Dear colleague,

Each of the two records below determines the mass of a free particle, and neither requires you to know its overall normalisation. The first follows the retarded Green's function inside the light cone. The second samples the causal Green's function outside it. I shall derive both functions, invert the records and carry their errors through to the mass.

### The model and the records

Take a free particle of spin 1/2 and unknown mass $m>0$ in unbounded space, with no external field. Each component of its Dirac spinor obeys the Klein–Gordon equation $\mathcal L\psi=0$, where

$$\mathcal L=\frac{1}{c^2}\partial_t^2-\nabla^2+\mu^2,\qquad \mu=\frac{mc}{\hbar}.$$

Thus $\mu$ is the inverse reduced Compton wavelength. The records refer to the scalar Green's functions of this operator, which I normalise in $d$ space dimensions by

$$\mathcal L\,G_d=\delta(t)\,\delta^d(\mathbf x). \tag{1}$$

I write $r=|\mathbf x|$ and use $\theta$ for the unit step. The invariant interval is $s=\sqrt{c^2t^2-r^2}$ inside the light cone and $\sigma=\sqrt{r^2-c^2t^2}$ outside it.

The values are made for the exercise and rounded as data are. Read them as the output of a numerical propagation in three dimensions whose mass parameter and normalisations have been withheld from us.

**Record A** comes from a probe at a fixed but unknown distance $r$ from a point impulse at $t=0$. The arrival of the front was not recorded. You have the times $t_n$ of the first five sign changes of the retarded response behind the front, expressed as lengths $T_n=ct_n$. Each $T_n$ has a standard error $\varepsilon$ = 0.01 pm.

| $n$ | 1 | 2 | 3 | 4 | 5 |
|---|---|---|---|---|---|
| $T_n$ (pm) | 2.50 | 3.36 | 4.41 | 5.53 | 6.66 |

**Record B** gives the modulus $y$ of the causal function, multiplied by an unknown constant, at three spacelike points. Each $y_i$ has a relative standard error $\eta$ = 1 %. The coordinates are taken as free of error, and the column $\sigma$ is computed from them.

| $i$ | $r$ (pm) | $ct$ (pm) | $\sigma$ (pm) | $y$ (arbitrary units) |
|---|---|---|---|---|
| 1 | 0.20 | 0 | 0.20 | 788 |
| 2 | 1.00 | 0.80 | 0.60 | 43.1 |
| 3 | 1.20 | 0 | 1.20 | 2.96 |

I take the eight reading errors to be independent and of zero mean, and I propagate them to first order. The standard error of a quantity $X$ is written $u(X)$.

### Two contours for one equation

Expand the Green's function in plane waves,

$$G_d=\int\frac{d^dk}{(2\pi)^d}\,e^{i\mathbf k\cdot\mathbf x}\,g(k,t),\qquad \omega=c\sqrt{k^2+\mu^2}.$$

Equation (1) becomes $\ddot g+\omega^2g=c^2\delta(t)$, with the formal solution

$$g(k,t)=\int\frac{d\nu}{2\pi}\,\frac{c^2e^{-i\nu t}}{\omega^2-\nu^2}.$$

The retarded path passes above both poles $\nu=\pm\omega$. The causal, or Feynman, path passes below $-\omega$ and above $+\omega$. Close each path in the lower half-plane for $t>0$ and in the upper one for $t<0$. The residues give

$$g^{\mathrm R}=c^2\,\theta(t)\,\frac{\sin\omega t}{\omega},\qquad g^{\mathrm F}=\frac{ic^2}{2\omega}\,e^{-i\omega|t|}.$$

Both functions are continuous at $t=0$, and the slope of each jumps there by $c^2$, as the source demands. They satisfy $g^{\mathrm R}=2\theta(t)\,\mathrm{Re}\,g^{\mathrm F}$. Because they are even in $\mathbf k$, the same relation holds after the spatial transform:

$$G_d^{\mathrm R}=2\,\theta(t)\,\mathrm{Re}\,G_d^{\mathrm F}. \tag{2}$$

One integral therefore supplies both Green's functions. In one dimension put $k=\mu\sinh\phi$, so that $\omega=c\mu\cosh\phi$ and $dk/\omega=d\phi/c$. With $r=|x|$,

$$G_1^{\mathrm F}=\frac{ic}{4\pi}\int_{-\infty}^{\infty}d\phi\;e^{i\mu(r\sinh\phi-c|t|\cosh\phi)}.$$

Outside the cone write $r=\sigma\cosh\phi_0$ and $c|t|=\sigma\sinh\phi_0$, which turns the exponent into $i\mu\sigma\sinh(\phi-\phi_0)$. Inside write $c|t|=s\cosh\phi_0$ and $r=s\sinh\phi_0$, which turns it into $-i\mu s\cosh(\phi-\phi_0)$. A shift of $\phi$ removes $\phi_0$. For $z>0$ the integral representations of the Bessel functions $J_0$, $Y_0$ and the modified Bessel function $K_0$ read

$$\int_{-\infty}^{\infty}e^{iz\sinh\phi}\,d\phi=2K_0(z),\qquad \int_{-\infty}^{\infty}e^{-iz\cosh\phi}\,d\phi=-i\pi\,[J_0(z)-iY_0(z)].$$

Hence

$$G_1^{\mathrm F}=\begin{cases}\dfrac{ic}{2\pi}K_0(\mu\sigma), & r>c|t|,\\ \dfrac{c}{4}\,[J_0(\mu s)-iY_0(\mu s)], & r<c|t|.\end{cases} \tag{3}$$

No delta function sits on the cone in one dimension, since $g^{\mathrm F}$ is square integrable in $k$. The spacelike part of (3) is purely imaginary and drops out of (2), leaving

$$G_1^{\mathrm R}=\frac c2\,J_0(\mu s)\,\theta(ct-|x|). \tag{4}$$

To reach three dimensions, carry out the angular integration and compare the two transforms:

$$G_1=\frac1\pi\int_0^\infty g\cos kr\,dk,\qquad G_3=\frac{1}{2\pi^2r}\int_0^\infty g\,k\sin kr\,dk.$$

As distributions they obey $G_3=-(2\pi r)^{-1}\partial_rG_1$. In (4) the derivative acts on the step, giving $-\delta(ct-r)=-\delta(t-r/c)/c$ with $J_0(0)=1$. It also acts on the Bessel function, with $J_0'=-J_1$ and $\partial_rs=-r/s$. The result is

$$G_3^{\mathrm R}=\frac{\delta(t-r/c)}{4\pi r}-\frac{c\mu}{4\pi s}\,J_1(\mu s)\,\theta(ct-r). \tag{5}$$

The same operation on the spacelike part of (3), with $K_0'=-K_1$ and $\partial_r\sigma=r/\sigma$, gives

$$G_3^{\mathrm F}=\frac{ic\mu}{4\pi^2\sigma}\,K_1(\mu\sigma),\qquad r>c|t|. \tag{6}$$

The front in (5) is independent of $\mu$, so you must look for the mass in the tail. That tail starts at $-c\mu^2/8\pi$ just behind the front and then oscillates. The spacelike tail (6) carries no signal: the response to a source switched on in an initially vanishing field is a convolution with (5), which is zero outside the cone.

### Inverting the sign changes

The tail in (5) changes sign where $\mu s=j_n$, with $j_n$ the $n$th positive zero of $J_1$. These positions do not depend on the normalisation. Squaring the condition gives a straight line,

$$T_n^2=a+b\,\xi_n,\qquad \xi_n=j_n^2,\quad a=r^2,\quad b=\mu^{-2}. \tag{7}$$

The slope yields the mass and the intercept yields the distance of your probe. An error $\delta T_n$ changes $T_n^2$ by $2T_n\,\delta T_n$, so the least-squares weights are $w_n=(2T_n\varepsilon)^{-2}$. Define

$$W=\sum_n w_n,\qquad \bar\xi=\frac1W\sum_n w_n\xi_n,\qquad S=\sum_n w_n(\xi_n-\bar\xi)^2.$$

Minimising $\chi^2=\sum_n w_n(T_n^2-a-b\xi_n)^2$ gives

$$b=\frac1S\sum_n w_n(\xi_n-\bar\xi)\,T_n^2,\qquad a=\frac1W\sum_n w_nT_n^2-b\,\bar\xi. \tag{8}$$

At fixed weights both estimates are linear in the $T_n^2$, whose variances are $1/w_n$. The variance of $b$ is therefore $S/S^2=1/S$. The weighted mean of the $T_n^2$ has variance $1/W$, and it is uncorrelated with $b$ because $\sum_n w_n(\xi_n-\bar\xi)=0$. It follows that

$$u(b)^2=\frac1S,\qquad u(a)^2=\frac1W+\frac{\bar\xi^2}{S},\qquad \mathrm{cov}(a,b)=-\frac{\bar\xi}{S}.$$

Differentiating $\mu=b^{-1/2}$ and $r=a^{1/2}$ gives their errors and their correlation coefficient $\rho$:

$$\frac{u(\mu)}{\mu}=\frac{u(b)}{2b},\qquad u(r)=\frac{u(a)}{2r},\qquad \rho=\frac{\bar\xi}{\sqrt{\bar\xi^2+S/W}}.$$

Your record gives $b$ = (0.1489 ± 0.0005) pm² and $a$ = (4.04 ± 0.05) pm². Thus

$\mu_{\mathrm A}$ = (2.592 ± 0.004) pm⁻¹ and $r$ = (2.009 ± 0.011) pm,

with $\rho$ = 0.68. The correlation is positive because a larger $\mu$ brings the sign changes earlier and a larger $r$ delays them. The fitted line reproduces the readings as follows.

| $n$ | $j_n$ | fitted $T_n$ (pm) | (reading − fit)$/\varepsilon$ |
|---|---|---|---|
| 1 | 3.8317 | 2.495 | 0.54 |
| 2 | 7.0156 | 3.371 | -1.12 |
| 3 | 10.1735 | 4.410 | 0.03 |
| 4 | 13.3237 | 5.520 | 1.04 |
| 5 | 16.4706 | 6.665 | -0.51 |

The minimum is $\chi^2$ = 2.9, against an expectation of 3 for five readings and two parameters.

### Inverting the spacelike tail

By (6), record B has the form $y_i=C\mu K_1(\mu\sigma_i)/\sigma_i$ with an unknown constant $C$. The ratio of the outer readings eliminates it:

$$R=\frac{y_1}{y_3}=\frac{\sigma_3\,K_1(\mu\sigma_1)}{\sigma_1\,K_1(\mu\sigma_3)}. \tag{9}$$

The identity $(zK_1)'=-zK_0$ gives the sensitivity of each reading to the mass at fixed $C$,

$$\frac{\partial\ln y_i}{\partial\ln\mu}=-q_i,\qquad q_i=q(\mu\sigma_i),\qquad q(z)=\frac{zK_0(z)}{K_1(z)}.$$

Therefore $d\ln R/d\ln\mu=q_3-q_1$, and (9) has at most one root if $q$ increases. The recurrence $K_2=K_0+2K_1/z$ leads to

$$q'(z)=z\,\frac{K_0K_2-K_1^2}{K_1^2}.$$

Now use $K_n(z)=\int_0^\infty e^{-z\cosh\phi}\cosh n\phi\,d\phi$. The Cauchy–Schwarz inequality and $\cosh^2\phi<\cosh2\phi$ for $\phi>0$ give

$$K_1^2\le K_0\int_0^\infty e^{-z\cosh\phi}\cosh^2\phi\,d\phi<K_0K_2,$$

so $q'>0$ and $R$ rises strictly with $\mu$. As $\mu\to0$, the form $K_1\simeq1/z$ gives $R\to(\sigma_3/\sigma_1)^2$. As $\mu\to\infty$, the form $K_1\simeq\sqrt{\pi/2z}\,e^{-z}$ makes $R$ grow without bound. A positive mass thus exists, and is unique, whenever $R>(\sigma_3/\sigma_1)^2$. Your readings meet this condition, with $R$ = 266 against a threshold of 36.

The same derivative carries the errors:

$$\frac{\delta\mu}{\mu}=\frac{\delta\ln y_1-\delta\ln y_3}{q_3-q_1},\qquad \frac{u(\mu)}{\mu}=\frac{\sqrt2\,\eta}{q_3-q_1}. \tag{10}$$

Solving (9) numerically gives

$\mu_{\mathrm B}$ = (2.579 ± 0.015) pm⁻¹,

with $q_1$ = 0.291 and $q_3$ = 2.69. Since $q$ increases, moving the third point outward at fixed $\eta$ reduces the error. At the present points you would need $\eta$ = 0.26 % to match the relative precision of record A.

Please do not read $\mu$ from the logarithmic slope of the tail as though it were a pure exponential. From $(K_1/z)'=-K_2/z$ that slope is $-\partial_\sigma\ln y=\mu K_2/K_1$, and the integral for $K_n$ shows that $K_2>K_1$. The estimate $\ln R/(\sigma_3-\sigma_1)$ is therefore too large. Here it equals 5.58 pm⁻¹, more than twice $\mu_{\mathrm B}$.

Compare the tail (6), drawn through your outer readings with $\mu_{\mathrm B}$ = 2.579 pm⁻¹, with two pure exponentials, which are straight lines on the logarithmic scale of the figure. The one through the same two readings misses the curvature and passes above the middle reading by a factor of 2.0. The one proportional to $e^{-\mu_{\mathrm B}\sigma}$, matched to the third reading, falls more slowly than the tail everywhere, most markedly at small $\sigma$.

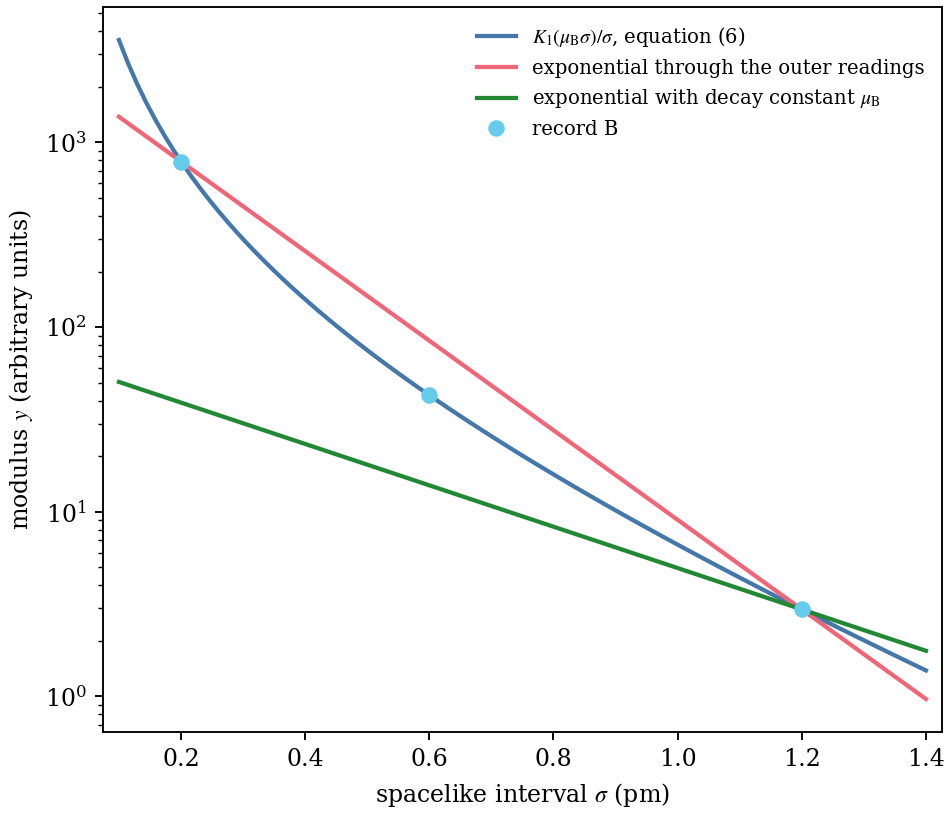

The second reading has not been used, and it lies at $t\ne0$. It therefore tests the shape of (6) together with its dependence on the invariant $\sigma$. The outer readings predict

$$\hat y_2=y_1\,\frac{\sigma_1K_1(\mu_{\mathrm B}\sigma_2)}{\sigma_2K_1(\mu_{\mathrm B}\sigma_1)},$$

which is 42.8. Its error is $\delta\ln\hat y_2=\delta\ln y_1-(q_2-q_1)\,\delta\mu/\mu$. Inserting (10) gives

$$\delta\ln\hat y_2=(1-p)\,\delta\ln y_1+p\,\delta\ln y_3,\qquad p=\frac{q_2-q_1}{q_3-q_1}.$$

The discrepancy $D=\ln(y_2/\hat y_2)$ then has the standard error $\eta\sqrt{1+(1-p)^2+p^2}$. With $p$ = 0.379 I find $D$ = (0.7 ± 1.2) %, within one standard error of zero.

### Errors shared by the readings

Suppose the clock of record A adds the same length $\Delta$ to every $T_n$. To first order each $T_n^2$ grows by $2T_n\Delta$, and (8) at fixed weights gives

$$\frac{\delta\mu_{\mathrm A}}{\mu_{\mathrm A}}=-\kappa\Delta,\qquad \kappa=\frac{1}{bS}\sum_n w_n(\xi_n-\bar\xi)\,T_n.$$

The sum is positive because $T_n$ increases with $\xi_n$, so times that read too late lower the inferred mass. Here $\kappa$ = 0.115 pm⁻¹. The shift equals the statistical error at $\Delta$ = 0.013 pm, which corresponds to a clock offset of 4.5 × 10⁻²³ s.

Suppose instead that every distance and every $ct$ in both records is overstated by a common factor $1+\gamma$. Equations (7) and (9) keep their form when $\mu$ is replaced by $\mu/(1+\gamma)$ and the fitted $r$ by $(1+\gamma)r$. Both inferred masses then fall by the same factor, and their ratio is unchanged. Agreement between the records cannot reveal this error, so your length scale needs a separate calibration.

### The mass

Take $\Delta=0$ and $\gamma=0$. The two estimates differ by 0.84 times the standard error of their difference, $\sqrt{u_{\mathrm A}^2+u_{\mathrm B}^2}$, where $u_{\mathrm A}=u(\mu_{\mathrm A})$ and $u_{\mathrm B}=u(\mu_{\mathrm B})$. Since they are independent, their weighted mean of least variance is

$$\mu=\frac{\mu_{\mathrm A}/u_{\mathrm A}^2+\mu_{\mathrm B}/u_{\mathrm B}^2}{1/u_{\mathrm A}^2+1/u_{\mathrm B}^2},\qquad u(\mu)=\left(\frac1{u_{\mathrm A}^2}+\frac1{u_{\mathrm B}^2}\right)^{-1/2}.$$

This gives $\mu$ = (2.591 ± 0.004) pm⁻¹. The reduced Compton wavelength and the rest energy have the same relative error as $\mu$:

$1/\mu$ = (0.3860 ± 0.0006) pm and $mc^2=\hbar c\mu$ = (511.3 ± 0.8) keV.

The rest energy of the electron, 511.0 keV, lies within one standard error of this value. The oscillation you have inside the light cone and the decay you have outside it are both accounted for by the Green's functions of a free electron.